# How hard does a spin current twist a magnet?

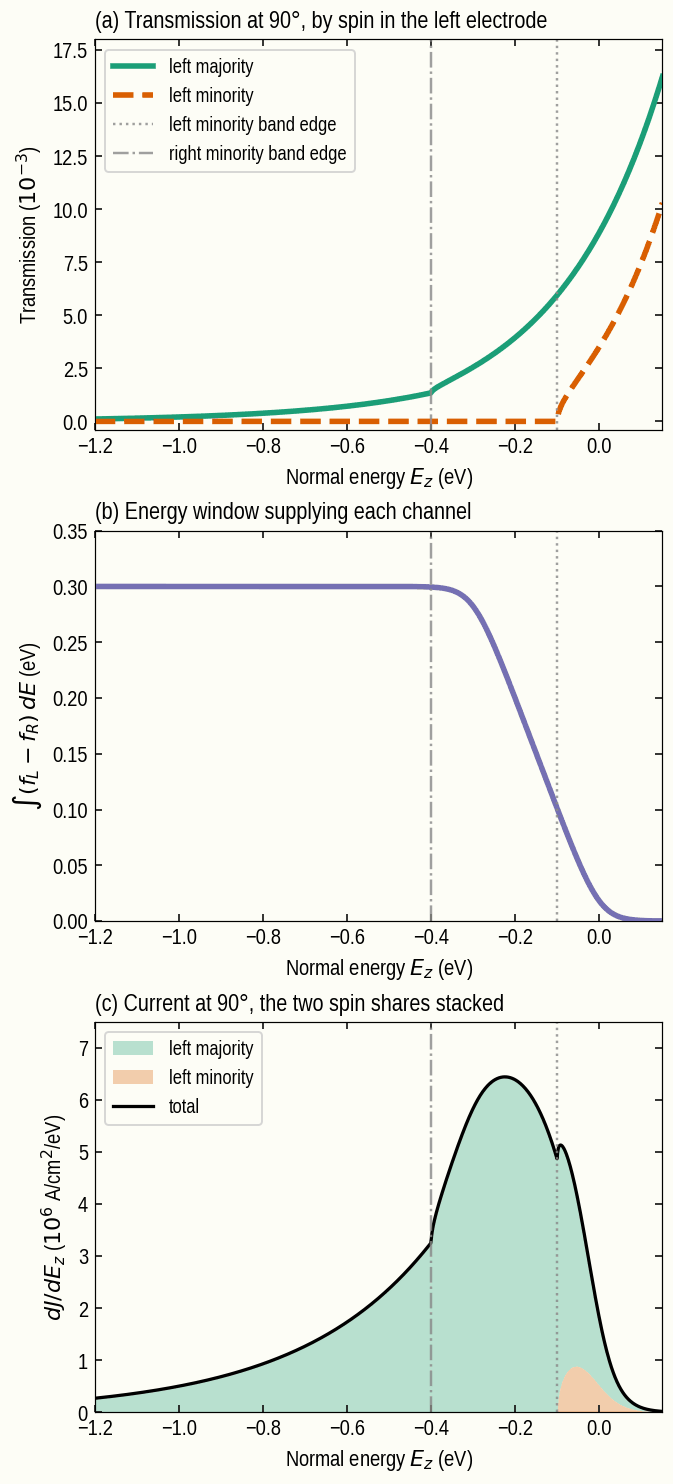

Electrons tunnel from left to right between two identical ferromagnets whose magnetizations stand at 90°. The curves come from a one-band model of a 1 nm barrier, with round parameters roughly in the iron/MgO/iron regime. $E_z$ is the energy of motion across the barrier, counted from the left Fermi level.

## Reading the channels

**1. What voltage is applied?**

The voltage lowers the right electrode's bands relative to the left's. The two vertical lines mark the same band edge in each electrode, so their spacing in eV is the bias in volts. The plateau in (b) confirms it: for deep $E_z$, the whole window between the two Fermi levels supplies electrons.

**2. Why does the left-majority curve in (a) kink at the edge of the right *minority* band?**

A spin pointing at 90° to the right magnetization is an equal mixture of right majority and right minority. Below the dash-dotted line only the majority part can propagate onward. Above it a second exit opens, and the transmission climbs faster.

## From areas to a torque

**3. How spin-polarized is the current, measured along the left magnetization?**

At $E_z=0$, panel (a) gives about 9.0 and 3.5, so the polarization is $(9.0-3.5)/(9.0+3.5)=0.44$. But (b) shows that few electrons are supplied there. The whole current needs the areas in (c).

Treat the orange patch as a triangle about 0.2 eV wide and take its height from the axis. Its area is about 0.09. For the area under the black line, trapezoids give about 1.0 left of the dash-dotted line and 2.1 right of it, in total 3.1 (all in $10^6$ A/cm²). Minority electrons count once in the total and once more as a subtraction:

$$P\approx 1-\frac{2\times0.09}{3.1}=0.94$$

Most of the current flows below the dotted line, where the left electrode has no propagating minority states.

**4. What torque per area does this current exert on the right magnet?**

Each electron carries spin $\hbar/2$. At 90°, the spin brought from the left is entirely transverse to the right magnetization. If the right electrode is thick enough to absorb this transverse spin, the torque per area is the spin arriving per second:

$$\frac{T}{A}=\frac{\hbar}{2e}\,P\,J$$

With $\hbar/2e=3.29\times10^{-16}$ J/A and $J=3.1\times10^{10}$ A/m²,

$$\frac{T}{A}\approx3.29\times10^{-16}\times0.94\times3.1\times10^{10}\approx1\times10^{-5}\ \text{J/m}^2,$$

or 10 µJ/m². For a real junction this absolute value is uncertain by a factor of ten or more, since tunnelling depends so steeply on the barrier's height and width.